# How sharp may a dielectric interface be?

Use Gaussian units, with $\varepsilon>0$ and $s=\sqrt\varepsilon$. Expanding $\nabla\cdot(\varepsilon\nabla\phi)=-4\pi\rho$ and dividing by $\varepsilon$ gives

$$\nabla^2\phi=-4\pi\left[\frac{\rho}{\varepsilon}+\frac{\nabla\ln\varepsilon\cdot\nabla\phi}{4\pi}\right].$$

The bracket is the total charge; subtracting $\rho$ leaves the polarisation charge.

**Predict:** which substitution removes the first derivative?

Take $u=s\phi$. The product rule gives $\nabla\cdot(\varepsilon\nabla\phi)=s\nabla^2(s\phi)-\phi s\nabla^2 s$, hence

$$-\nabla^2u+\frac{\nabla^2 s}{s}u=\frac{4\pi\rho}{s}.$$

Preconditioning $A=-\nabla\cdot\varepsilon\nabla$ with $P=s(-\nabla^2)s$ therefore leaves the identity plus a term in $\nabla^2 s$.

## Model and scaling

Consider laterally uniform fields in a silicon/HfO₂ slab of length $L$, with $\phi=0$ at both ends for the homogeneous operator. Let $s$ rise linearly from $s_1$ to $s_2>s_1$ over a centred width $w<L$. The condition number $\kappa$ (largest over smallest eigenvalue) of the preconditioned operator is unchanged when all lengths, or $\varepsilon$, are multiplied by a constant, so it depends on $t=w/L$ and $r=s_2/s_1$.

For the plain Laplacian, the Rayleigh quotient $\int\varepsilon\phi'^2/\int\phi'^2$ lies between $\varepsilon_1$ and $\varepsilon_2$. Functions confined to one plateau attain each bound, so $\kappa_0=r^2$.

**Predict:** how many eigenvalues of $P^{-1}A$ differ from 1?

Two: $s''$ consists of delta functions at the two kinks. With the Green's function $x_<(L-x_>)/L$, the $2\times2$ problem for $\mu=\lambda-1$ is

$$\mu^2-T\mu-d^2=0,\quad T=\frac{C(1-t^2)}{4t},\quad d^2=\frac{C(1-t)^2}{4t},\quad C=\frac{(r-1)^2}{r}.$$

The roots have opposite signs, so $\kappa=\lambda_+/\lambda_-$. With $S=\lambda_++\lambda_-=2+T$ and $\Pi=\lambda_+\lambda_-=1+C(1-t)/2$,

$$\kappa+\frac1\kappa+2=\frac{S^2}{\Pi}.$$

## Limits

**Predict:** does a sharper interface help?

Expanding the roots gives:

| Regime | $\kappa$ |
|---|---|
| $t\to0$, fixed $C$ | $\frac{C^2}{8(2+C)t^2}\left[1+t\left(\frac{16}{C}+\frac{C}{2+C}\right)+O(t^2)\right]$ |
| $t\to1$, fixed $r$ | $1+\frac{1-t}{2}\left(r-\frac1r\right)+O((1-t)^2)$ |
| $C\to0$, fixed $t$ | $1+2d+2d^2+O(C^{3/2})$ |
| $C\to\infty$, fixed $t$ | $\frac{m^2(1-t)}{2}C+4m-m^2-2+O(1/C)$, $m=\frac{1+t}{2t}$ |

Sharpening hurts throughout, because

$$\frac{d}{dt}\ln\frac{S^2}{\Pi}=-\frac{C(1-t)[4(1+t)+C(2-t+t^2)]}{t[8t+C(1-t^2)][2+C(1-t)]}<0.$$

## Crossovers

The terms $T/2$ and $d$ in the roots are equal at $C(1+t)^2=16t$. For small $C$ this is $t_c\simeq C/16$, where the weak-contrast form gives way to the sharp-interface form.

**Predict:** where do the two preconditioners tie?

Setting $\kappa=r^2$ and using $r+1/r=2+C$ gives $S=(2+C)\sqrt\Pi$. To first order in $C$ this becomes $t^2-6t+1=0$, so $t_*\to3-2\sqrt2$. For $C\to\infty$, $t_*\simeq1/\sqrt{8C}$. Above $t_*$, the square-root form has the smaller $\kappa$.

Setting $\kappa=r^2$ amounts to finding where the ratio $\kappa/\kappa_0$, plotted here against $t$ for fixed $r=2$, 4 and 8, crosses 1. Each curve falls as the interface widens, and the crossing $t_*$ moves to smaller $t$ as $r$ grows.

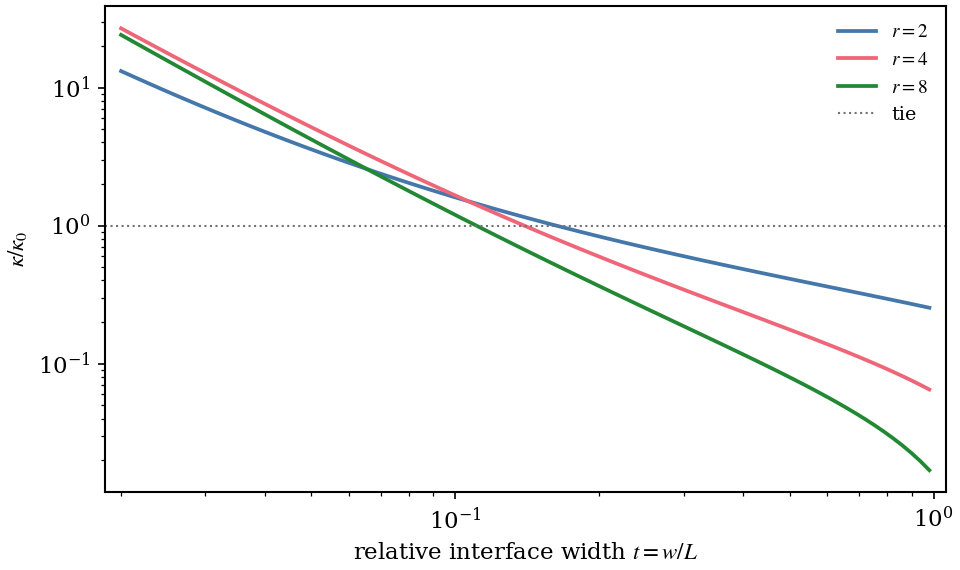

## Gate-stack numbers

Take $\varepsilon_1=$ 11.7 for silicon (compiled value, Ioffe Institute) and assumed model values $\varepsilon_2=$ 20 for the oxide, $L=$ 10 nm and $w=$ 0.5 nm.

- Plain Laplacian: $\kappa_0=$ 1.71.
- Square-root form: $\kappa=$ 3.06.
- Tie: $w_*=$ 1.70 nm.
- Leading-order onset of the sharp regime: $CL/16=$ 0.0452 nm.

**Predict:** must the larger $\kappa$ mean many iterations?

No. $P^{-1}A$ has three distinct eigenvalues, $\lambda_-$, 1 and $\lambda_+$, so preconditioned conjugate gradients finish in at most three steps in exact arithmetic.